# Predeposition dose with a finite surface-transfer coefficient: a one-ramp model

When a gas delivers dopant to a wafer at a finite rate, the dose falls short of the dose for a surface held at equilibrium from the start. In a deep solid with constant diffusivity this deficit tends to a constant. A single basis function, a straight ramp of growing depth, gives that constant in closed form. We solve the ramp model, derive the general dose formula, and compare the two for arsenic from AsH₃ in hydrogen.

## Premises and conventions

The solid fills $x\ge 0$, contains no dopant at $t=0$, and has a surface that does not move. The dopant concentration is $C(x,t)$ and its diffusivity $D$ is constant. The gas is switched on at $t=0$ and is described by two constants:

- $C^*$ is the concentration the solid would have in equilibrium with the gas.
- $h$ is the surface-transfer coefficient, a velocity that lumps gas transport and surface reaction into one linear law.

Let $C_s=C(0,t)$, and count the flux $J$ positive into the solid. The surface stores no dopant, so what the gas delivers diffuses inward:

$$J=h\,(C^*-C_s)=-D\,\frac{\partial C}{\partial x}\bigg|_{x=0}. \tag{1}$$

The dose is the amount of dopant per unit area, and it obeys the balance

$$Q=\int_0^\infty C\,dx,\qquad \frac{dQ}{dt}=J. \tag{2}$$

From $D$ and $h$ we form a length, a time and a dimensionless variable:

$$\ell=\frac{D}{h},\qquad \tau=\frac{D}{h^2},\qquad u=\sqrt{\frac{t}{\tau}}=\frac{\sqrt{Dt}}{\ell}.$$

The limit $h\to\infty$ pins the surface at $C^*$. For each model, the **dose deficit** is $\Delta=Q_{\rm pin}-Q$, where $Q_{\rm pin}$ is the dose of that same model with a pinned surface.

## One fixed cell is too small

Take a single well-mixed cell of thickness $L$, so that $Q=LC_s$ and $dQ/dt=h(C^*-C_s)$. Then

$$Q=C^*L\left(1-e^{-ht/L}\right),\qquad \Delta=C^*L\,e^{-ht/L}.$$

The cell fills up and its deficit decays to zero. To keep a deficit with one basis function, we let the depth grow.

## The one-ramp model

Write the profile as

$$C=C_s(t)\left(1-\frac{x}{w(t)}\right)\quad\text{for } 0\le x\le w,$$

with $C=0$ beyond the depth $w$. The model imposes conditions (1) and (2) in place of the local diffusion equation. These are two conditions for the two unknowns $C_s$ and $w$.

The ramp has slope $-C_s/w$, so (1) reads $h(C^*-C_s)=DC_s/w$. With $Q_{\rm r}=C_sw/2$ for the area of the ramp,

$$C_s=\frac{C^*w}{w+\ell},\qquad J=\frac{C^*}{1/h+w/D},\qquad Q_{\rm r}=\frac{C^*w^2}{2(w+\ell)}. \tag{3}$$

The flux passes through two resistances in series: $1/h$ for the surface and $w/D$ for the solid. The surface resists as much as an extra thickness $\ell$ of solid.

Introduce $y=1+w/\ell$, the total resistance in units of $1/h$. Then $J=hC^*/y$, and the balance (2) becomes

$$\frac{y^2-1}{2y}\,dy=\frac{dt}{\tau}.$$

Integrating from $y=1$ at $t=0$ gives the solution in parametric closed form:

$$u^2=\frac{y^2-1}{4}-\frac{\ln y}{2},\qquad Q_{\rm r}=C^*\ell\,\frac{(y-1)^2}{2y}. \tag{4}$$

The time increases monotonically with $y$, so each time corresponds to one value of $y\ge1$.

For the pinned surface, set $\ell=0$ in (3). The balance gives $w\,dw=2D\,dt$, so the depth is $w_{\rm pin}=2\sqrt{Dt}$ and the dose is $C^*\sqrt{Dt}=C^*\ell u$. Subtracting (4),

$$\frac{\Delta_{\rm r}}{C^*\ell}=1-\frac{1}{2y}+\left(u-\frac y2\right).$$

By (4), $u^2-y^2/4=-(1+2\ln y)/4$. Dividing this by $u+y/2$ gives the term in brackets, and hence

$$\frac{\Delta_{\rm r}}{C^*\ell}=1-\frac{1}{2y}-\frac{1+2\ln y}{4u+2y}. \tag{5}$$

Both subtracted terms are positive and vanish as $y\to\infty$. The deficit therefore approaches its limit from below:

$$\Delta_{\rm r}\to C^*\ell=\frac{C^*D}{h}.$$

The geometry of the ramp splits this constant into two parts:

$$\Delta_{\rm r}=\tfrac12C^*(w_{\rm pin}-w)+\tfrac12(C^*-C_s)\,w.$$

At late times $y-2u\to0$, so the ramp is shallower than the pinned one by $\ell$, and the first part tends to $C^*\ell/2$. The surface shortfall $C^*-C_s=C^*\ell/(w+\ell)$ shrinks as the depth grows, and the second part also tends to $C^*\ell/2$.

## The general statement

Now require the diffusion equation $\partial C/\partial t=D\,\partial^2C/\partial x^2$ at every depth. Denote the Laplace transform in time by a hat and its variable by $s$. For an initially undoped solid, the solution that stays bounded at depth is

$$\hat C=A(s)\,e^{-x\sqrt{s/D}}.$$

Condition (1) becomes $h(C^*/s-A)=\sqrt{Ds}\,A$, so

$$\hat J=\frac{C^*/s}{1/h+1/\sqrt{Ds}}=\frac{hC^*}{\sqrt s\,\left(\sqrt s+h/\sqrt D\right)}.$$

This is the series law of (3), with $1/\sqrt{Ds}$ replacing $w/D$ as the resistance of the solid.

For $b>0$, the function $e^{b^2t}\operatorname{erfc}(b\sqrt t)$ has the transform $1/[\sqrt s(\sqrt s+b)]$. Taking $b=h/\sqrt D$,

$$J=hC^*E(u),\qquad C_s=C^*[1-E(u)],\qquad E(u)=e^{u^2}\operatorname{erfc}u.$$

To integrate the flux, use $dt=2\tau u\,du$ and the derivative $E'=2uE-2/\sqrt\pi$. They give $Q=C^*\ell\,(E-1+2u/\sqrt\pi)$, or

$$\boxed{Q(t)=C^*\left\{2\sqrt{\frac{Dt}{\pi}}-\frac Dh\left[1-e^{h^2t/D}\operatorname{erfc}\left(h\sqrt{\frac tD}\right)\right]\right\}} \tag{6}$$

Shifting the integration variable in the definition of erfc gives

$$E(u)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2uv}\,dv.$$

Thus $E$ falls monotonically from $E(0)=1$. Dropping $v^2$ from the exponent shows that $0<E<1/(u\sqrt\pi)$. The limit $h\to\infty$ of (6) is then $Q_{\rm pin}=2C^*\sqrt{Dt/\pi}$, and the deficit is

$$\Delta=C^*\ell\,[1-E(u)]=\ell\,C_s\;\to\;\frac{C^*D}{h}. \tag{7}$$

At each instant the deficit equals $\ell$ times the surface concentration. It levels off because $C_s$ levels off at $C^*$.

## What the ramp reproduces

| Quantity | Ramp | General solution |
|---|---|---|
| Initial flux | $hC^*$ | $hC^*$ |
| Late deficit | $C^*D/h$ | $C^*D/h$ |
| Pinned dose | $C^*\sqrt{Dt}$ | $2C^*\sqrt{Dt/\pi}$ |

The initial flux and the late deficit are identical. The pinned dose of the ramp is smaller by the factor $\sqrt\pi/2$, or 0.886.

The agreement of the deficits depends on the shape. Take any profile $C_sf(x/w)$ with $f(0)=1$, $f'(0)=-1$ and finite area $m=\int_0^\infty f(z)\,dz>0$. The steps leading to (4) now give

$$u^2=m\left(\frac{y^2-1}{2}-\ln y\right),\qquad Q=mC^*\ell\,\frac{(y-1)^2}{y}.$$

The pinned dose is $C^*\sqrt{2mDt}$, and the late deficit is $2mC^*\ell$. Matching (7) requires $m=1/2$, which is the area of the ramp. Matching the pinned dose requires $m=2/\pi$, so no single shape of this family matches both.

## Numbers for arsenic from AsH₃ in hydrogen

Consider a model wafer at 1050 °C with these assumed parameters:

- $D$ = 5 × 10⁻¹⁵ cm²/s
- $h$ = 10⁻⁸ cm/s
- $C^*$ = 5 × 10¹⁸ cm⁻³

Temperature and arsine partial pressure enter through these three values, and the results below belong to the model. The transfer length $\ell$ is 5 nm, the time $\tau$ is 50 s, and the limiting deficit $C^*\ell$ is 2.50 × 10¹² cm⁻².

The general columns follow from (6) and (7). The ramp columns follow from solving (4) for $y$ and using (5).

| $t$ (s) | $u$ | $Q$, general (cm⁻²) | $Q_{\rm r}$, ramp (cm⁻²) | $\Delta/C^*\ell$, general | $\Delta_{\rm r}/C^*\ell$, ramp |
|---|---|---|---|---|---|
| 10 | 0.447 | 3.71 × 10¹¹ | 3.50 × 10¹¹ | 0.356 | 0.307 |
| 300 | 2.45 | 4.95 × 10¹² | 4.39 × 10¹² | 0.785 | 0.694 |
| 1800 | 6 | 1.47 × 10¹³ | 1.29 × 10¹³ | 0.907 | 0.835 |
| 7200 | 12 | 3.15 × 10¹³ | 2.77 × 10¹³ | 0.953 | 0.903 |

Both deficit columns rise toward 1, with the ramp below the general solution in each row. The deficit grows in absolute terms while it shrinks as a share of the pinned dose. In the general solution that share is 70.6 percent at 10 s and 13.4 percent at 1800 s.

The plot below follows both deficits, in units of $C^*\ell$, over a logarithmic time axis for the same $D$ and $h$, which give $\tau$ = 50 s. Each rises most steeply at times of the order of $\tau$ and then approaches the common limit $C^*D/h$ slowly. The ramp stays below the general solution over the whole range, so it has the right limit but approaches it later.

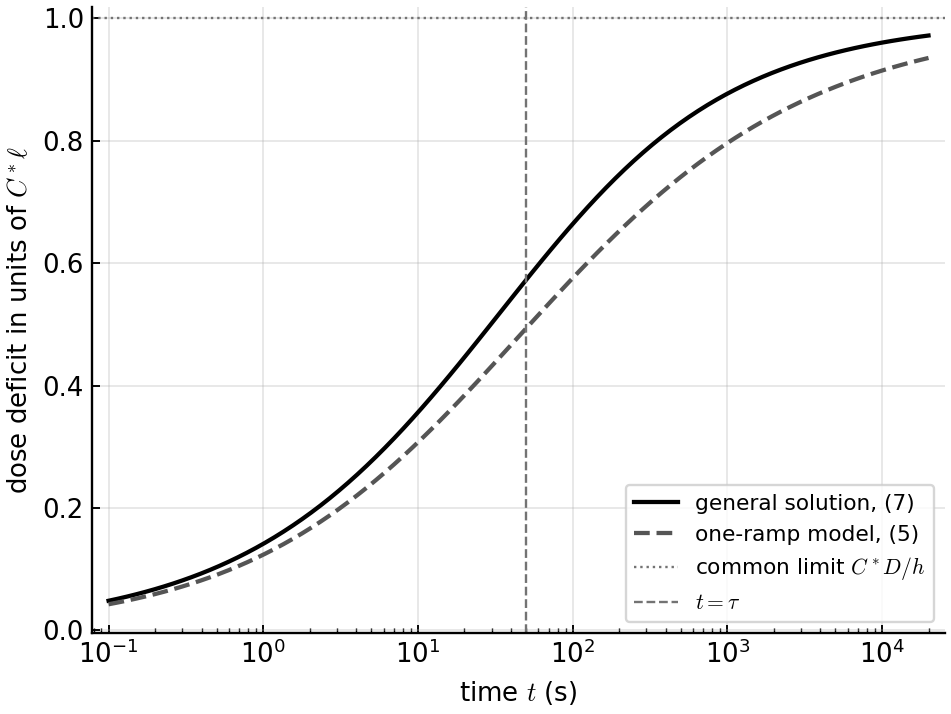

## Setting the predeposition time

For a target dose $Q_T$, a pinned surface needs the time $t_{\rm pin}=\pi Q_T^2/(4C^{*2}D)$. Since $0<\Delta<C^*\ell$ and the dose increases with time, the time $t_T$ needed with finite $h$ satisfies

$$t_{\rm pin}<t_T<t_{\rm pin}\left(1+\frac{C^*D}{h\,Q_T}\right)^2.$$

The upper bound is the pinned-surface time for the target dose plus the limiting deficit. For a target of 10¹³ cm⁻², the bounds are 628 s and 982 s, and solving (6) gives $t_T$ = 932 s.